# Counting vacancies with positrons: the two-state trapping model

**Student:** A positron lifetime spectrum with two exponentials has two lifetimes and two intensities. I would call the short lifetime "bulk", the long one "vacancy", and read the trapped fraction off the long component's intensity. What is there to derive?

**Lecturer:** The long lifetime is the vacancy lifetime. The other two readings are wrong, and the derivation shows why. These are the premises.

1. At most one positron is in the sample at a time. At $t=0$ it is thermalised and in the delocalised bulk state.
2. In the bulk state it annihilates at the constant rate $\lambda_b=1/\tau_b$, and in a vacancy at the constant rate $\lambda_d=1/\tau_d$.
3. There is one kind of trap, uniformly distributed, with a constant concentration $C$ given as vacancies per lattice site. A bulk positron is captured at a constant rate $K$.
4. A trapped positron doesn't escape.
5. The vacancy lifetime is the longer one: $\tau_d>\tau_b$, so $\lambda_b>\lambda_d$.

**Student:** Where does $K=\mu C$ come from?

**Lecturer:** From one further premise: the vacancies capture independently and are equivalent. The rates of independent capture channels add, so doubling the number of vacancies in a given crystal doubles $K$. The constant of proportionality is the specific trapping rate $\mu$. Since $C$ is a pure number, $\mu$ has the unit s$^{-1}$.

**Student:** At high $C$ you speak of saturation. Do the vacancies fill up?

**Lecturer:** Premise 1 excludes that: each positron finds every vacancy without a positron in it. What saturates is the fraction of positrons that get trapped, because it can't exceed one.

## The populations

**Lecturer:** Let $n_b(t)$ and $n_d(t)$ be the probabilities that the positron is alive in the bulk state or in a vacancy. The bulk state loses probability by annihilation and capture. The vacancy state gains what was captured and loses by annihilation:

$$\frac{dn_b}{dt}=-(\lambda_b+K)\,n_b,\qquad \frac{dn_d}{dt}=K n_b-\lambda_d n_d, \tag{1}$$

with $n_b(0)=1$ and $n_d(0)=0$. The first equation gives

$$n_b(t)=e^{-(\lambda_b+K)t}. \tag{2}$$

For the second, multiply by $e^{\lambda_d t}$ and collect the derivative of a product:

$$\frac{d}{dt}\left(n_d\,e^{\lambda_d t}\right)=K\,e^{-(\lambda_b+K-\lambda_d)t}.$$

Integrate from $0$ to $t$, use $n_d(0)=0$, and multiply by $e^{-\lambda_d t}$:

$$n_d(t)=\frac{K}{\lambda_b+K-\lambda_d}\left[e^{-\lambda_d t}-e^{-(\lambda_b+K)t}\right]. \tag{3}$$

**Student:** You divided by $\lambda_b+K-\lambda_d$. What if it vanishes?

**Lecturer:** Premise 5 makes $\lambda_b-\lambda_d$ positive, and $K\ge 0$, so the denominator is positive.

## Lifetimes and intensities

**Lecturer:** The probability that the positron is still alive is $n=n_b+n_d$. Adding (2) and (3) and collecting equal exponentials gives

$$n(t)=I_1e^{-t/\tau_1}+I_2e^{-t/\tau_2},$$

$$\tau_1=\frac{1}{\lambda_b+K},\qquad \tau_2=\frac{1}{\lambda_d},\qquad I_2=\frac{K}{\lambda_b-\lambda_d+K},\qquad I_1=1-I_2=\frac{\lambda_b-\lambda_d}{\lambda_b-\lambda_d+K}. \tag{4}$$

**Student:** A spectrometer records annihilations, not survivors. Are these still the intensities of the spectrum?

**Lecturer:** With this convention, yes. The spectrum normalised to one annihilation is

$$-\frac{dn}{dt}=\frac{I_1}{\tau_1}e^{-t/\tau_1}+\frac{I_2}{\tau_2}e^{-t/\tau_2}.$$

Integrating each term over all $t\ge0$ gives $I_1$ and $I_2$. An intensity is therefore the area of a component, not its height at $t=0$.

**Student:** Then $\tau_1$ is shorter than $\tau_b$. Do bulk positrons annihilate faster because vacancies are present?

**Lecturer:** No, their annihilation rate is still $\lambda_b$. But capture also removes them from the bulk state, so the time they spend there has the mean $1/(\lambda_b+K)$. That is why the short lifetime must not be called the bulk lifetime when $K>0$.

**Student:** Can I recover $\lambda_b$ from the two components at all?

**Lecturer:** Yes, from the spectrum at $t=0$. Adding the two equations in (1) cancels the capture terms:

$$-\frac{dn}{dt}=\lambda_b n_b+\lambda_d n_d. \tag{5}$$

At $t=0$ the right side is $\lambda_b$, because no positron is trapped yet. The left side is the sum of the two heights, so

$$\frac{I_1}{\tau_1}+\frac{I_2}{\tau_2}=\lambda_b. \tag{6}$$

Direct substitution of (4) agrees: the numerator is $(\lambda_b-\lambda_d)(\lambda_b+K)+K\lambda_d=\lambda_b(\lambda_b-\lambda_d+K)$, and the bracket cancels against the denominator.

## The trapped fraction and the mean lifetime

**Student:** I still want $I_2$ to be the trapped fraction. The long component comes from trapped positrons, after all.

**Lecturer:** Compute the fraction. A bulk positron has two exits, with rates $\lambda_b$ and $K$. The probability that it leaves by capture is

$$\eta=\int_0^\infty K n_b\,dt=\frac{K}{\lambda_b+K}. \tag{7}$$

Without escape, each captured positron annihilates in a vacancy, so $\eta$ is also the fraction of annihilations that take place there. Compare it with $I_2$: the numerators are equal, but the denominator of $I_2$ is smaller by $\lambda_d$. Hence $I_2>\eta$ for every $K>0$.

**Student:** How can the long component have a larger area than the signal that feeds it?

**Lecturer:** Look at (3). The trapped population contains the long exponential with a positive amplitude and the short one with a negative amplitude, since it has to start from zero. The negative part is booked under the short component. It lowers $I_1$ and leaves $I_2$ larger than the trapped fraction.

**Student:** Then which quantity does measure $\eta$ directly?

**Lecturer:** The mean lifetime. Integrating by parts, with $t\,n(t)\to0$ at late times,

$$\tau_{av}=\int_0^\infty t\left(-\frac{dn}{dt}\right)dt=\int_0^\infty n\,dt=I_1\tau_1+I_2\tau_2.$$

Write $N_b=\int_0^\infty n_b\,dt$ and $N_d=\int_0^\infty n_d\,dt$ for the mean times spent in each state. From (2), $N_b=1/(\lambda_b+K)$. Integrating the second equation of (1) over all times gives $0=KN_b-\lambda_dN_d$, because $n_d$ vanishes at both ends. So $N_d=KN_b/\lambda_d=\eta\,\tau_d$. Since $1-\eta=\lambda_b/(\lambda_b+K)$, we also have $N_b=(1-\eta)\,\tau_b$. The sum is

$$\tau_{av}=(1-\eta)\,\tau_b+\eta\,\tau_d. \tag{8}$$

The mean lifetime is linear in the trapped fraction.

**Student:** But a trapped positron first spent time in the bulk. Its mean age at annihilation must exceed $\tau_d$.

**Lecturer:** It does: it is $\tau_1+\tau_d$, because the time of capture has the mean $\tau_1$ and the time in the vacancy has the mean $\tau_d$. The positrons that annihilate in the bulk have the mean age $\tau_1$, which is less than $\tau_b$. Weight the two groups:

$$(1-\eta)\tau_1+\eta(\tau_1+\tau_d)=\tau_1+\eta\tau_d,\qquad \tau_1=(1-\eta)\tau_b.$$

This is (8) again. Your objection is right for each group, and the two shifts cancel in the average.

## The line-shape parameters

**Student:** Does the same weight apply to Doppler broadening?

**Lecturer:** Define $S$ as the counts in a fixed central window of the annihilation line divided by the counts in the whole line, and $W$ as the counts in fixed wing windows divided by the same total. Let $S_b,W_b$ and $S_d,W_d$ be the values for annihilation in the bulk and in the vacancy. Take as a premise that annihilations in both states are equally likely to be counted in the whole line. A fraction $\eta$ of the total then comes from vacancies, and window counts add:

$$S=(1-\eta)S_b+\eta S_d,\qquad W=(1-\eta)W_b+\eta W_d. \tag{9}$$

For $S_d\ne S_b$, eliminating $\eta$ gives

$$W-W_b=\frac{W_d-W_b}{S_d-S_b}\,(S-S_b).$$

Samples that differ in $C$ alone therefore lie on one straight line in the $S$–$W$ plane.

## From the mean lifetime to the concentration

**Lecturer:** Now invert (8). Subtracting each end value gives

$$\tau_{av}-\tau_b=\eta\,(\tau_d-\tau_b),\qquad \tau_d-\tau_{av}=(1-\eta)(\tau_d-\tau_b).$$

Divide the first by the second. From (7), $\eta/(1-\eta)=K/\lambda_b$, so

$$K=\mu C=\lambda_b\,\frac{\tau_{av}-\tau_b}{\tau_d-\tau_{av}}. \tag{10}$$

The same steps applied to (9) give $K=\lambda_b(S-S_b)/(S_d-S)$, and likewise with $W$ if $W_d\ne W_b$.

**Student:** Near saturation the denominator goes to zero. Isn't the formula useless there?

**Lecturer:** It loses precision, and we can say how fast. Differentiate (10) with $\tau_b$ and $\tau_d$ fixed and divide by $K$:

$$\frac{dK}{K}=\frac{(\tau_d-\tau_b)\,d\tau_{av}}{(\tau_{av}-\tau_b)(\tau_d-\tau_{av})}=\frac{d\tau_{av}}{(\tau_d-\tau_b)\,\eta(1-\eta)}. \tag{11}$$

The product $\eta(1-\eta)$ has its maximum, $1/4$, at $\eta=1/2$ and tends to zero as $\eta\to1$. A fixed error in $\tau_{av}$ therefore costs least at half trapping, and its relative effect on $K$ grows without bound towards saturation.

## Pushing on the no-escape premise

**Student:** Suppose trapped positrons do escape, at a rate $\delta$. Would the check (6) warn me?

**Lecturer:** No. Escape adds $+\delta n_d$ to the first equation of (1) and $-\delta n_d$ to the second. These terms cancel in the sum, so (5) survives, and with $n_d(0)=0$ so does (6) for the two new components.

**Student:** And what would (10) then return?

**Lecturer:** Integrate the modified equations over all times. Both populations die out, because $-dn/dt\ge\lambda_d n$. The result is

$$1=(\lambda_b+K)N_b-\delta N_d,\qquad KN_b=(\lambda_d+\delta)N_d.$$

Eliminating $N_d$ gives

$$N_b=\frac{1}{\lambda_b+K'},\qquad N_d=\frac{K'}{\lambda_d}N_b,\qquad K'=\frac{K\lambda_d}{\lambda_d+\delta}.$$

These are the earlier expressions with $K'$ in place of $K$. So (10) returns $K'$, which is smaller than $K$, and the vacancy concentration comes out too low.

**Student:** Is there any sign of this in the spectrum?

**Lecturer:** The long lifetime, if $\tau_d$ is known independently. The two decay rates $x$ are now the roots of

$$p(x)=(\lambda_b+K-x)(\lambda_d+\delta-x)-\delta K.$$

For $K>0$ and $\delta>0$ they are real, since the discriminant is $(\lambda_b+K-\lambda_d-\delta)^2+4\delta K>0$. At $x=\lambda_d$ we get $p(\lambda_d)=\delta(\lambda_b-\lambda_d)>0$, so $\lambda_d$ doesn't lie between the roots. The sum of the roots is $\lambda_b+K+\lambda_d+\delta>2\lambda_d$, so $\lambda_d$ lies below both. Both lifetimes are then shorter than $\tau_d$, whereas without escape the longer one equals $\tau_d$.

## A quenched copper line near saturation

**Student:** Put numbers in.

**Lecturer:** Take a model copper wiring line with vacancies quenched in, and let the premises 1 to 5 hold. The assumed parameters are $\tau_b=$ 110 ps, $\tau_d=$ 180 ps and $\mu=$ 5 × 10¹⁴ s$^{-1}$. The made-up reading is $\tau_{av}=$ 170 ps, with an uncertainty of 1 ps.

The bulk rate is $\lambda_b=$ 9.09 ns$^{-1}$. Equation (10) gives

$$K=\lambda_b\,\frac{\tau_{av}-\tau_b}{\tau_d-\tau_{av}},$$

which is 54.5 ns$^{-1}$. The trapped fraction is $\eta=$ 0.857, and the concentration is $C=K/\mu=$ 109 vacancies per million sites.

**Student:** And the spectrum that belongs to it?

**Lecturer:** From (4):

| Component | Lifetime (ps) | Intensity |
|---|---|---|
| 1 | 15.7 | 0.0609 |
| 2 | 180 | 0.939 |

The short lifetime is well below $\tau_b$, and $I_2$ exceeds $\eta$, as derived. The check (6) gives $I_1/\tau_1+I_2/\tau_2=$ 9.09 ns$^{-1}$, which is $\lambda_b$.

The plot below shows $I_2$ and $\eta$ against the vacancy concentration, with $\tau_b=$ 110 ps, $\tau_d=$ 180 ps and $\mu=$ 5 × 10¹⁴ s$^{-1}$ held fixed. The intensity lies above the trapped fraction throughout; the gap is widest at intermediate concentrations and narrows towards both ends. The vertical line marks the concentration of the model line, where both curves are already bending towards one.

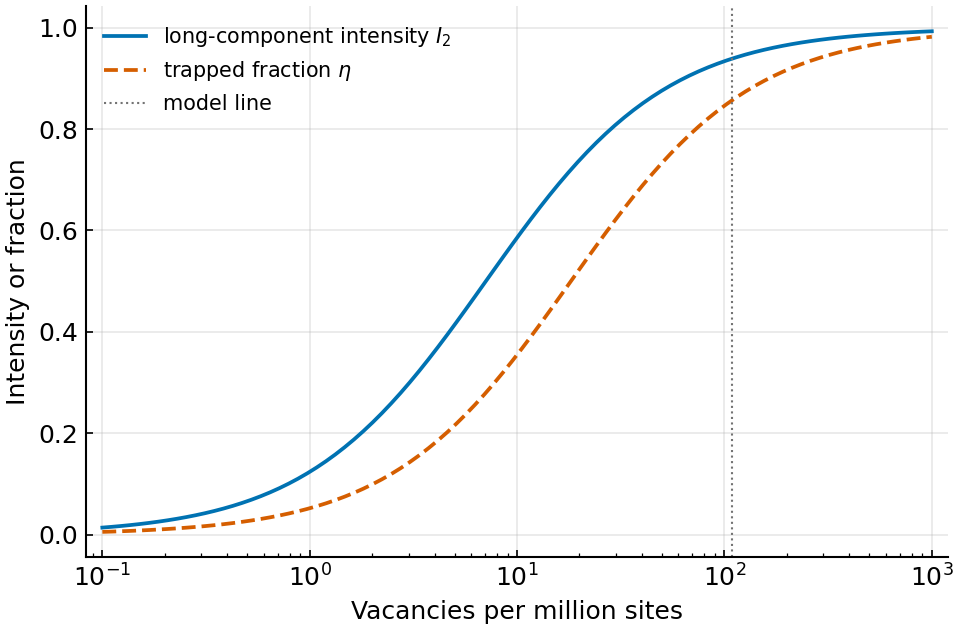

**Student:** So I quote the concentration with a symmetric error from (11)?

**Lecturer:** Equation (11) gives a relative error of 11.7 percent, against 5.71 percent for the same reading error at half trapping. But (10) is curved, so insert the two ends of the reading instead. The lower end gives 97.5 and the upper end 123 vacancies per million sites. The interval reaches further up than down, because the upper end brings $\tau_{av}$ closer to $\tau_d$. With the assumed parameters held fixed, the model line contains 109 vacancies per million sites, with that interval as its uncertainty.